\section{Premises and conventions}

A metal film carries current parallel to its faces. One face receives an overlayer that conducts nothing itself but changes the way electrons are reflected there. The derivation gives the resulting change of the sheet conductance, first for any thickness and then for a thick film.

The film fills the region $0<z<d$ and extends without limit along $x$ and $y$. The face at $z=0$ is the one that receives the overlayer. A uniform, constant electric field $E$ points along $x$. The elementary charge is $e>0$, so an electron has charge $-e$. The premises are as follows.

\begin{enumerate}
\item The electrons have the isotropic energy $\varepsilon=mv^2/2$ and form a degenerate gas. The derivative of the equilibrium occupation $f_0(\varepsilon)$ is then $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$, and the current is carried at the Fermi speed $v_F$.
\item The motion obeys the Boltzmann equation. Scattering inside the film is described by a relaxation time $\tau$, with mean free path $\lambda=v_F\tau$. Both are the same at every depth and for every thickness.
\item The response is linear in $E$.
\item An electron that reaches the face at $z=0$ is reflected specularly with probability $p$. Specular reflection reverses $v_z$ and preserves $v_x$ and $v_y$. Otherwise the electron leaves diffusely, with unchanged energy and with an occupation that is the same for all outgoing directions. The face at $z=d$ acts in the same way with probability $q$. Both probabilities are independent of the angle of incidence.
\item The overlayer is electrically inert: it carries no current, exchanges no charge with the metal, and leaves $d$, $\tau$, $v_F$ and $q$ unchanged. It changes $p$ from $p_1$ to $p_2=p_1+\Delta p$.
\end{enumerate}

The sheet conductance $G$ is the current per unit width divided by $E$. With the local conductivity $\sigma(z)=j_x(z)/E$ it is
\begin{equation}
G=\int_0^d \sigma(z)\,dz .
\label{eq:Gdef}
\end{equation}

\section{The bulk conductivity}

Write the occupation as $f=f_0+g$, where $g$ is proportional to $E$. The field accelerates an electron by $-eE/m$ along $x$, and $\partial f_0/\partial v_x=mv_x\,\partial f_0/\partial\varepsilon$. To first order in $E$ the steady Boltzmann equation becomes
\begin{equation}
v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}
=eEv_x\frac{\partial f_0}{\partial\varepsilon}.
\label{eq:boltz}
\end{equation}
The product of $E$ and $\partial g/\partial v_x$ is of second order and has been dropped under premise 3.

Far from any face $g$ does not depend on $z$, so that
\begin{equation}
g_b=eE\tau v_x\frac{\partial f_0}{\partial\varepsilon}.
\label{eq:gb}
\end{equation}
With two spin states the density of states in velocity space is $2(m/h)^3$ per unit volume. The current density is therefore
\begin{equation}
j_x=-2e\left(\frac{m}{h}\right)^3\int v_x\,g\,d^3v .
\label{eq:j}
\end{equation}

Let $u=v_z/v$ be the direction cosine along the film normal and $\varphi$ the azimuth about it. Then
\begin{equation}
v_x=v\sqrt{1-u^2}\cos\varphi,\qquad d^3v=v^2\,dv\,du\,d\varphi .
\label{eq:angles}
\end{equation}
Insert $g_b$ into \eqref{eq:j}. The azimuthal integral of $\cos^2\varphi$ is $\pi$. The integral over speed is $\int v^4\delta(\varepsilon-\varepsilon_F)\,dv=v_F^3/m$, because $d\varepsilon=mv\,dv$. The bulk conductivity follows as
\begin{equation}
\sigma_0=\frac{2\pi e^2\tau m^2v_F^3}{h^3}\int_{-1}^{1}(1-u^2)\,du
=\frac{8\pi e^2\tau m^2v_F^3}{3h^3}=\frac{ne^2\tau}{m},
\label{eq:sigma0}
\end{equation}
where $n=(8\pi/3)(mv_F/h)^3$ is the electron density, obtained by filling the Fermi sphere.

\section{The kinetic equation in the film}

In the film, seek a solution of the form $g=g_b\,\psi(z,u)$. The function $\psi$ is the local response relative to the bulk response for electrons of direction $u$. Insert this form into \eqref{eq:boltz}, multiply by $\tau$ and divide by $g_b$. At the Fermi speed $\tau v_z=\lambda u$, and the equation reduces to
\begin{equation}
\lambda u\frac{\partial\psi}{\partial z}+\psi=1 .
\label{eq:psi}
\end{equation}

The current integral differs from the bulk integral by the factor $\psi$ alone. Since $\int_{-1}^{1}(1-u^2)\,du=4/3$, the local conductivity is
\begin{equation}
\sigma(z)=\frac{3}{4}\,\sigma_0\int_{-1}^{1}(1-u^2)\,\psi(z,u)\,du .
\label{eq:local}
\end{equation}
For $\psi=1$ this returns $\sigma_0$.

The form of $g$ also secures charge neutrality. At fixed speed and $u$, $g$ is proportional to $\cos\varphi$, whose integral over the azimuth vanishes. No charge accumulates at any depth, and no field along $z$ is generated.

\section{Boundary conditions}

At $z=0$ the outgoing occupation consists of a specular part $pf_{\mathrm{in}}$, taken at the mirrored velocity, and a diffuse part $(1-p)f_d(\varepsilon)$. Conservation of electrons at each energy fixes $f_d$. Let $J$ be the integral of $|v_z|$ over one hemisphere of directions at that energy. The incoming flux is proportional to $f_0J$, since the contribution of $g$ vanishes on integration over $\varphi$. The outgoing flux must be equal to it:
\begin{equation}
p f_0J+(1-p)f_dJ=f_0J .
\label{eq:flux}
\end{equation}
For $p<1$ this gives $f_d=f_0$. For $p=1$ there is no diffuse part. In both cases the diffuse electrons contribute nothing to $g$.

Specular reflection preserves $v_x$ and therefore $g_b$. From here on let $0<u\le1$ denote the magnitude of the direction cosine. Write $\psi_+$ for electrons that move towards $z=d$ and $\psi_-$ for those that move towards $z=0$. The two conditions are
\begin{equation}
\psi_+(0,u)=p\,\psi_-(0,u),\qquad
\psi_-(d,u)=q\,\psi_+(d,u).
\label{eq:bc}
\end{equation}

\section{Solution for any thickness}

For electrons that move towards $z=0$ the first term of \eqref{eq:psi} changes sign. The general solutions for the two groups are
\begin{equation}
\psi_+=1-A\,e^{-z/(\lambda u)},\qquad
\psi_-=1-B\,e^{-(d-z)/(\lambda u)} ,
\label{eq:general}
\end{equation}
where $A$ and $B$ may depend on $u$ but not on $z$. They measure the response missing just after an electron leaves a face. Define
\begin{equation}
w(u)=e^{-d/(\lambda u)} ,
\label{eq:w}
\end{equation}
the probability of crossing the film in this direction without a scattering event. The conditions \eqref{eq:bc} become
\begin{equation}
A=1-p+pwB,\qquad B=1-q+qwA .
\label{eq:AB}
\end{equation}
Substitution of each equation into the other gives
\begin{equation}
A=\frac{1-p+p(1-q)w}{1-pqw^2},\qquad
B=\frac{1-q+q(1-p)w}{1-pqw^2}.
\label{eq:ABsol}
\end{equation}

The sheet conductance needs the integral of $\psi_++\psi_-$ over depth. Both exponentials in \eqref{eq:general} have the same integral,
\begin{equation}
\int_0^d e^{-z/(\lambda u)}\,dz=\lambda u(1-w).
\label{eq:depth}
\end{equation}
With \eqref{eq:Gdef} and \eqref{eq:local} the result is
\begin{equation}
G=\sigma_0d-\frac{3}{4}\sigma_0\lambda\int_0^1u(1-u^2)(1-w)\,S\,du ,
\label{eq:G}
\end{equation}
where $S=A+B$ is
\begin{equation}
S(p,q,w)=\frac{2-p-q+(p+q-2pq)w}{1-pqw^2}.
\label{eq:S}
\end{equation}
The first term of $G$ is the conductance of a slab of bulk metal. The second term is the loss caused by the two faces.

\section{Effect of the overlayer at any thickness}

By premise 5 the overlayer changes $p$ alone. The slab term $\sigma_0d$ cancels from the difference $\Delta G=G(p_2)-G(p_1)$, which leaves
\begin{equation}
\Delta G=\frac{3}{4}\sigma_0\lambda\int_0^1u(1-u^2)(1-w)
\left[S(p_1,q,w)-S(p_2,q,w)\right]du .
\label{eq:diff}
\end{equation}

To evaluate the bracket, write $S=(a+bp)/(1-cp)$ with
\begin{equation}
a=2-q+qw,\qquad b=-1+w-2qw,\qquad c=qw^2 .
\label{eq:abc}
\end{equation}
Put the two fractions over a common denominator. The terms in $p_1p_2$ cancel, and
\begin{equation}
S(p_1)-S(p_2)=\frac{-(b+ac)\,(p_2-p_1)}{(1-cp_1)(1-cp_2)} .
\label{eq:mob}
\end{equation}
The coefficient in the numerator factorises:
\begin{align}
-(b+ac)&=1-w+2qw-2qw^2+q^2w^2-q^2w^3 \nonumber\\
&=(1-w)(1+qw)^2 .
\label{eq:factor}
\end{align}
The change of sheet conductance is therefore
\begin{equation}
\Delta G=\frac{3}{16}\,\sigma_0\lambda\,\Delta p\;F,\qquad
F=4\int_0^1u(1-u^2)\,T(u)\,du ,
\label{eq:exact}
\end{equation}
with
\begin{equation}
T=\frac{(1-w)^2(1+qw)^2}{(1-p_1qw^2)(1-p_2qw^2)} .
\label{eq:T}
\end{equation}
No expansion in $\Delta p$ or in $\lambda/d$ has been made. Since $T>0$, $\Delta G$ has the sign of $\Delta p$ at every thickness: a smoother face, in the sense of a larger $p$, raises the sheet conductance.

\section{The thick film}

The thickness enters $F$ through $w$ alone. For every direction $0<u\le1$,
\begin{equation}
0<w\le e^{-d/\lambda}.
\label{eq:wbound}
\end{equation}
Two inequalities turn this into bounds on $F$.

For the upper bound, use $q\le1$ and $p_i\le1$, where $i$ is 1 or 2:
\begin{equation}
(1-w)(1+qw)=1-(1-q)w-qw^2\le1-qw^2\le1-p_iqw^2 .
\label{eq:upper}
\end{equation}
The product of these inequalities for $i=1$ and $i=2$ gives $T\le1$.

For the lower bound, note that each factor in the denominator of $T$ is positive and at most 1, and that $1+qw\ge1$. Hence
\begin{equation}
T\ge(1-w)^2\ge1-2w\ge1-2e^{-d/\lambda}.
\label{eq:lower}
\end{equation}

The remaining weight is normalised, because
\begin{equation}
4\int_0^1u(1-u^2)\,du=4\left(\frac12-\frac14\right)=1 .
\label{eq:quarter}
\end{equation}
It follows that
\begin{equation}
1-2e^{-d/\lambda}\le F\le1 .
\label{eq:Fbound}
\end{equation}
As $d/\lambda\to\infty$, $F\to1$ and
\begin{equation}
\boxed{\;\Delta G=\frac{3}{16}\,\sigma_0\,\lambda\,\Delta p\;}
\label{eq:main}
\end{equation}
This value contains neither the thickness nor the specularity $q$ of the other face. Both enter through $F$, whose relative departure from 1 is at most $2e^{-d/\lambda}$. To keep this departure below a chosen tolerance $\eta$, with $0<\eta<1$, it is sufficient that
\begin{equation}
d>\lambda\ln\frac{2}{\eta}.
\label{eq:tol}
\end{equation}

\section{Where the change is located}

The local conductivity shows why the thickness drops out. Let $d\to\infty$ at fixed distance $z$ from the capped face. Then $w\to0$ and $A\to1-p$, while the term with $B$ in \eqref{eq:general} vanishes. Equation \eqref{eq:local} gives the change of local conductivity
\begin{equation}
\Delta\sigma(z)=\frac34\,\sigma_0\,\Delta p\int_0^1(1-u^2)\,e^{-z/(\lambda u)}\,du .
\label{eq:profile}
\end{equation}
At the face itself the integral is $2/3$, so $\Delta\sigma(0)=\sigma_0\Delta p/2$. The factor one half arises because the electrons arriving at the face come from the interior and do not yet carry the effect of the reflection.

Integration of \eqref{eq:profile} from $z=0$ to infinity multiplies the integrand by $\lambda u$ and reproduces \eqref{eq:main}. The fraction of $\Delta G$ that lies within a depth $s$ is
\begin{equation}
\Phi(s)=1-4\int_0^1u(1-u^2)\,e^{-s/(\lambda u)}\,du\ge1-e^{-s/\lambda}.
\label{eq:fraction}
\end{equation}
The change is thus confined to a layer whose depth is set by $\lambda$. Metal added beyond this layer raises $G$ before and after capping by the same amount.

\section{Consequences for sheet resistance and for data analysis}

In the thick limit $(1-w)S\to2-p-q$, and \eqref{eq:G} becomes
\begin{equation}
G=\sigma_0d-\frac{3}{16}\sigma_0\lambda\left[(1-p)+(1-q)\right].
\label{eq:Gthick}
\end{equation}
Each face removes its own share of conductance. The share of the capped face equals that of a bulk layer of thickness $(3/16)\lambda(1-p)$.

The sheet resistance is $R=1/G$. It changes by
\begin{equation}
\Delta R=\frac{1}{G+\Delta G}-\frac1G=-\frac{\Delta G}{G(G+\Delta G)} ,
\label{eq:R}
\end{equation}
where $G$ is the value before capping. To leading order in $\lambda/d$ both factors in the denominator equal $\sigma_0d$, so that
\begin{equation}
\Delta R\simeq-\frac{3}{16}\,\frac{\lambda\,\Delta p}{\sigma_0d^2}.
\label{eq:Rthick}
\end{equation}
The change of sheet conductance is independent of thickness, whereas the change of sheet resistance falls as $1/d^2$. To compare films of different thickness, one therefore converts the sheet resistances to conductances before taking the difference.

Equation \eqref{eq:exact} can also be solved for the change of specularity. Since $F\le1$,
\begin{equation}
|\Delta p|=\frac{16\,|\Delta G|}{3\,\sigma_0\lambda F}\ge\frac{16\,|\Delta G|}{3\,\sigma_0\lambda}.
\label{eq:inverse}
\end{equation}
The thick-film formula thus yields a lower bound on $|\Delta p|$ at any thickness.

The prefactor $\sigma_0\lambda$ depends on the mean free path both directly and through $\sigma_0$. With $\tau=\lambda/v_F$, \eqref{eq:sigma0} gives
\begin{equation}
\sigma_0\lambda=\frac{ne^2\lambda^2}{mv_F}.
\label{eq:purity}
\end{equation}
At fixed $n$, $m$ and $v_F$, a mean free path reduced to one half reduces the thick-film $\Delta G$ to one quarter.

\section{Numerical illustration}

Consider a model metal film of thickness $d=$ 50 nm whose upper face receives a smoother dielectric cap with $\Delta p=$ 0.2. The bulk resistivity $1/\sigma_0$ is assumed to be 80 $\Omega\,$nm and the mean free path 10 nm. The uncapped face has an assumed specularity $p_1=$ 0.2, and the lower face an assumed $q=$ 0.2. The results belong to this model and not to a particular metal such as ruthenium.

The thick-film formula \eqref{eq:main} gives
$\Delta G=$ 0.004687 S.
The ratio $d/\lambda$ is 5.0, so the bound \eqref{eq:Fbound} limits the relative departure from this value to at most 0.0135. Numerical integration of \eqref{eq:exact} gives a departure $1-F$ of 0.0011 and $\Delta G=$ 0.004682 S.

The plot below shows $F$, the ratio of $\Delta G$ to its thick-film value, against the thickness for $q=$ 0.2 and for a fully specular lower face, $q=1$, with $\lambda=$ 10 nm, $p_1=$ 0.2 and $\Delta p=$ 0.2 held fixed. Both curves approach 1 as the film becomes thicker, and the influence of $q$ disappears. In films much thinner than the mean free path the change falls far below the thick-film value, and more so for the rougher lower face.

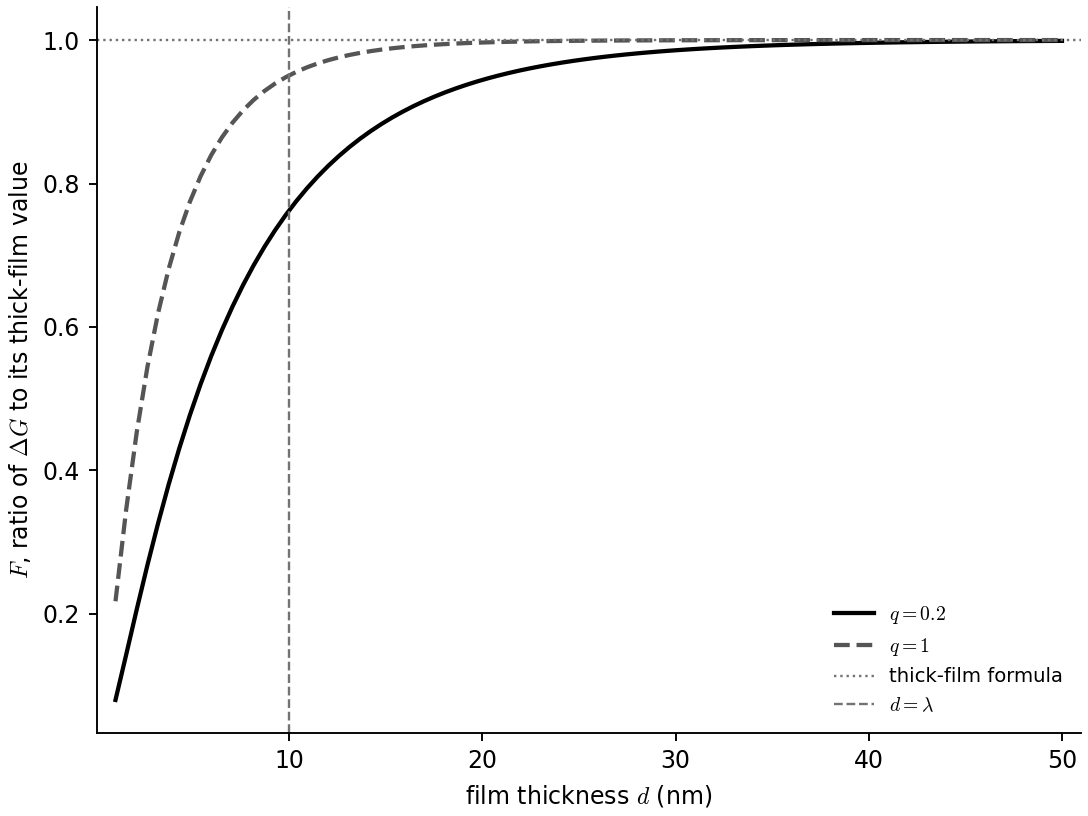

Equation \eqref{eq:G} gives a sheet conductance of 0.5875 S before capping and 0.5922 S after it, an increase of 0.80 per cent. The sheet resistance falls from 1.702 $\Omega$ to 1.689 $\Omega$. By \eqref{eq:fraction}, evaluated in the thick limit, 84 per cent of the added conductance lies within one mean free path of the capped face.